# Remark on deriving the conductance from the transfer time

The manuscript treats benzene in two ways. In one, an extra electron starts on a probe orbital attached to one carbon atom, and the authors follow its arrival on a second probe. In the other, metal leads replace the probes and a small voltage drives a current. The authors conclude that timing the electron is enough to know the conductance. Their evidence is the figure below, with the times on the axis and the conductances written above the peaks.

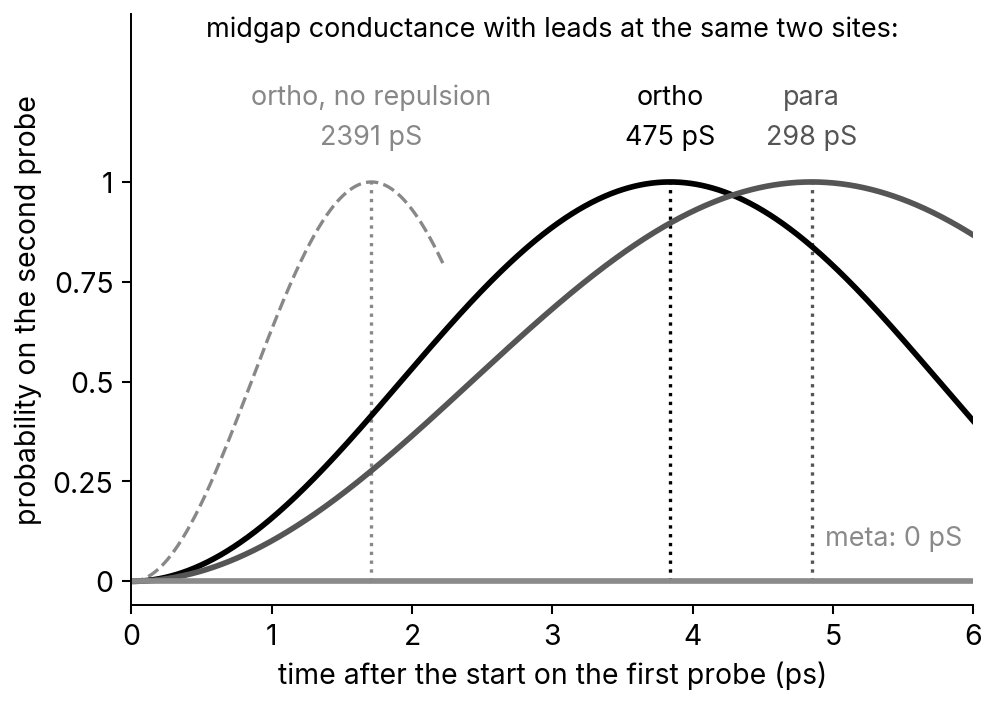

**What the figure supports.** Follow the dotted line under the para peak down to the time axis. It lands near 4.85 ps. Square this time and multiply by the conductance printed above the peak:

$$(4.85\ \text{ps})^2\times 298\ \text{pS}\approx 7.0\times10^3\ \text{pS ps}^2 .$$

Now do the same with the other two dotted lines. Within reading accuracy the product is the same, even for the dashed curve, which belongs to an artificial benzene whose electrons do not repel each other.

The square has a simple origin. Let $G$ be the amplitude with which the molecule passes an electron from one site to the other at midgap, and $\tau$ the coupling between a probe and its carbon atom. Between two single orbitals the electron swings back and forth, and the first full transfer comes at

$$t=\frac{\pi\hbar}{2\tau^2|G|}.$$

A metal lead offers many final states, so the electron leaves at a steady rate, and that rate goes with $|G|^2$. Halving the amplitude doubles the time but divides the conductance by four.

**What does not follow.** The constant product looks like a property of benzene. It is a property of the leads. If they are attached through the same coupling $\tau$ as the probes, the conductance $g$ obeys

$$g\,t^2=\frac{2e^2}{h}\,(\pi^2\hbar\rho)^2 ,$$

where $\rho$ is the density of lead states per spin at the Fermi energy. Both $G$ and $\tau$ have dropped out. The authors' parameters correspond to $\rho\approx1.46$ states per eV, which indeed gives about $7.0\times10^3$ pS ps².

Suppose the leads were made of a metal with half this density of states. No curve in the figure would move, because the probe experiment contains no metal. Yet every conductance printed above a peak would fall to a quarter, para to about 75 pS. The same stopwatch reading is thus compatible with different conductances, and the figure alone cannot choose between them.

**What would be needed.**

1. *The density of states of the leads*, stated together with the coupling used in each of the two setups. Alternatively, one conductance known for one contact position would do. It fixes the constant, and the time for any other position between the same leads then gives that position's conductance.

2. *A transfer time obtained independently.* Curves and conductances were both computed from the same $G$, taken from an exact solution of a π-electron model and used to lowest order in the coupling to the outside. The constant product is therefore built in and cannot count as a test. The authors should diagonalize ring and probes together, as one system, and read the time from the resulting level splitting. If the peaks stay on their dotted lines, the lowest-order description of the transfer is sound.

The flat meta line deserves a sentence of its own in the revision. It has no peak to time, which fits a conductance of zero: as $G$ goes to zero, $t$ grows without limit. Here too the zero is a lowest-order result, for cold leads with their Fermi energy exactly at midgap.

I would accept this narrower conclusion: *for one pair of leads, attached in the same way each time, the midgap conductances of different contact positions compare as the inverse squares of their transfer times.*